Dear colleague,

A truncated coupled cluster equation has a locally unique, quasi-optimal root if the residual is strongly monotone and Lipschitz near the full solution and the truncated space is rich enough. I derive this for you on a model beryllium atom.

**Problem**

Freeze the $1s^2$ core and keep three orthonormal $^1S$ valence states: the reference $|0\rangle=2s^2$ and the double excitations $|1\rangle=2p^2$ and $|2\rangle=3d^2$. With the reference energy as zero, take

$$H=\begin{pmatrix}0&k^{\mathsf T}\\k&D\end{pmatrix},\qquad k=\begin{pmatrix}k_1\\k_2\end{pmatrix},\qquad D=\mathrm{diag}(\Delta_1,\Delta_2).$$

Assume $k_1$ = 3 eV, $k_2$ = 1 eV, $\Delta_1$ = 8 eV and $\Delta_2$ = 30 eV, so that all results belong to the model. The low $\Delta_1$ represents the $2s$–$2p$ near degeneracy. Amplitudes are real and dimensionless; norms are Euclidean, or the induced ones for operators.

Let $B$ be the closed ball of radius $r$ = 0.25 around the ground-state amplitudes $t^*$, and let $V_d$ be the space with $t_2=0$. Show that the equation truncated to $V_d$ has a single root in $B$, and bound its error. Repeat for an assumed $\Delta_1$ = 4 eV.

**The amplitude equations**

The cluster operator $T=\sum_\mu t_\mu|\mu\rangle\langle0|$ obeys $T^2=0$, so $e^{\pm T}=1\pm T$. The energy $\langle0|e^{-T}He^T|0\rangle$ and residual $f_\mu=\langle\mu|e^{-T}He^T|0\rangle$ become

$$E=k\cdot t,\qquad f(t)=k+Dt-(k\cdot t)\,t.$$

Setting $f(t^*)=0$ gives

$$t^*_\mu=-\frac{k_\mu}{\Delta_\mu-E^*},\qquad E^*+\sum_\mu\frac{k_\mu^2}{\Delta_\mu-E^*}=0.\tag{1}$$

On the negative energy axis the left side of the second equation rises from $-\infty$ to a positive value. Its single negative root is the ground-state energy.

**Monotonicity and Lipschitz constants**

Take $t,s$ in $B$ and write their midpoint as $t^*+\delta$, with $\|\delta\|\le r$. Since $f$ is quadratic, $f(t)-f(s)=J(t-s)$ with the midpoint Jacobian

$$J=(D-E^*)-t^*k^{\mathsf T}-\left[(k\cdot\delta)\,\mathbb 1+\delta\,k^{\mathsf T}\right].$$

The first term is $H-E^*$ restricted to the excited configurations; its lowest eigenvalue, the gap $\gamma=\Delta_1-E^*$, is its coercivity constant. The second has norm $\|k\|\|t^*\|$, and the bracket has norm at most $2\|k\|r$. Hence, on $B$,

$$\langle f(t)-f(s),t-s\rangle\ge g\|t-s\|^2,\qquad\|f(t)-f(s)\|\le L\|t-s\|,\tag{2}$$

$$g=\gamma-\|k\|\|t^*\|-2\|k\|r,\qquad L=\Delta_2-E^*+\|k\|\|t^*\|+2\|k\|r.\tag{3}$$

Strong monotonicity means (2) with $g>0$.

Let $Q$ project on the excited configurations. Because $QT^{*\dagger}=0$, the matrix $t^*k^{\mathsf T}$ equals $Q(T^*-T^{*\dagger})(H-E^*)Q$, so

$$g\ge\gamma-\|T^*-T^{*\dagger}\|\,\|H-E^*\|-2\|k\|r,\tag{4}$$

where $\|T^*-T^{*\dagger}\|=\|t^*\|$.

**Existence, uniqueness and error**

Let $P$ project orthogonally on $V_d$; the truncated equation is $Pf(t_d)=0$ with $t_d$ in $V_d$. Put $p=Pt^*$ and $\varepsilon=\|t^*-p\|=\mathrm{dist}(t^*,V_d)$. I call $V_d$ rich enough when $g>0$ and

$$L\varepsilon/g<r.\tag{5}$$

As $L\ge g$, this implies $\varepsilon<r$, so $B\cap V_d$ is a ball in $V_d$ centred on $p$. On its boundary $\|t-t^*\|=r$, and (2) with $f(t^*)=0$ yields

$$\langle Pf(t),t-p\rangle=\langle f(t),t-t^*\rangle+\langle f(t),t^*-p\rangle\ge gr^2-Lr\varepsilon>0.$$

The continuous field $Pf$ thus points outward on the boundary, and by Brouwer's theorem it has a zero $t_d$ inside.

For two truncated roots in $B$, both residuals are orthogonal to $V_d$, which contains the difference of the roots. The first inequality in (2) then forces that difference to vanish.

The same orthogonality lets you replace $t_d$ by $p$ in the second slot of the scalar product:

$$g\|t_d-t^*\|^2\le\langle f(t_d),t_d-t^*\rangle=\langle f(t_d),p-t^*\rangle\le L\|t_d-t^*\|\,\varepsilon.$$

Dividing gives quasi-optimality, an error within a fixed factor of the smallest that $V_d$ allows:

$$\|t_d-t^*\|\le\frac Lg\,\mathrm{dist}(t^*,V_d).\tag{6}$$

**Numbers**

Equation (1) gives $E^*$ = −1.029 eV, $t_1^*$ = −0.3323 and $t_2^*$ = −0.0322, so $\varepsilon=|t_2^*|$ = 0.0322. With $\|k\|$ = 3.16 eV and $\|t^*\|$ = 0.334, equation (3) gives

$g$ = (9.03 − 1.06 − 1.58) eV = 6.39 eV,

$L$ = (31.03 + 1.06 + 1.58) eV = 33.67 eV.

The coarser bound (4), with $\|H-E^*\|$ = 31.1 eV, is −2.92 eV; it is negative, so I use (3). Then $L\varepsilon/g$ = 0.170 lies below $r$. **A single truncated root exists in $B$, and its amplitude error is at most 0.170.**

You can check this directly. With $t_d=(\tau,0)$, the truncated equation $k_1+\Delta_1\tau-k_1\tau^2=0$ has the roots

$$\tau_\pm=\frac{\Delta_1\pm\sqrt{\Delta_1^2+4k_1^2}}{2k_1}.$$

The root $\tau_-$ = −0.3333 has the error 0.03225, which is 1.0006 times $\varepsilon$, against the guaranteed factor $L/g$ = 5.27. The root $\tau_+$ = 3 lies outside $B$: the uniqueness is local.

Lowering $\Delta_1$ to 4 eV reduces $\gamma$ to 5.63 eV and raises $\|t^*\|$ to 0.534. Both changes lower $g$, now 2.36 eV, while $L$ = 34.9 eV and $\varepsilon$ = 0.0316. The ratio $L\varepsilon/g$ = 0.467 exceeds $r$, so (5) fails. Yet $\tau_-$ = −0.535 lies in $B$, at a distance 0.0317 from $t^*$, and since $g>0$ it is unique there and obeys (6). Condition (5) is therefore sufficient but not necessary: at this closer degeneracy you lose the guarantee of existence and keep the root.

Condition (5) holds where the bound $L\varepsilon/g$, plotted against $\Delta_1$ with $k_1$, $k_2$ and $\Delta_2$ held fixed, lies below the line $r$ = 0.25. As $\Delta_1$ falls, $g$ shrinks and the bound rises, crossing that line between the two cases $\Delta_1$ = 8 eV and 4 eV. The true error $\|t_d-t^*\|$ of the root $\tau_-$ stays far below $r$ throughout, and on this scale you cannot tell it from $\varepsilon$, the smallest error that $V_d$ allows.

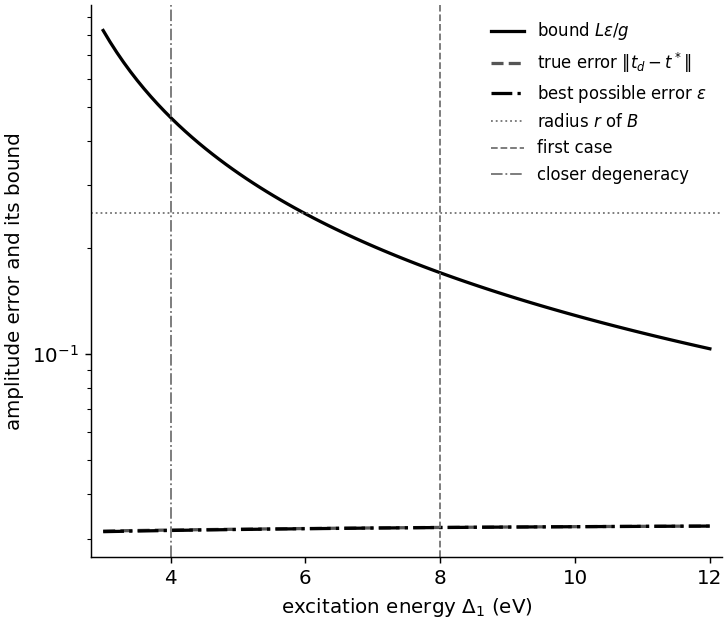

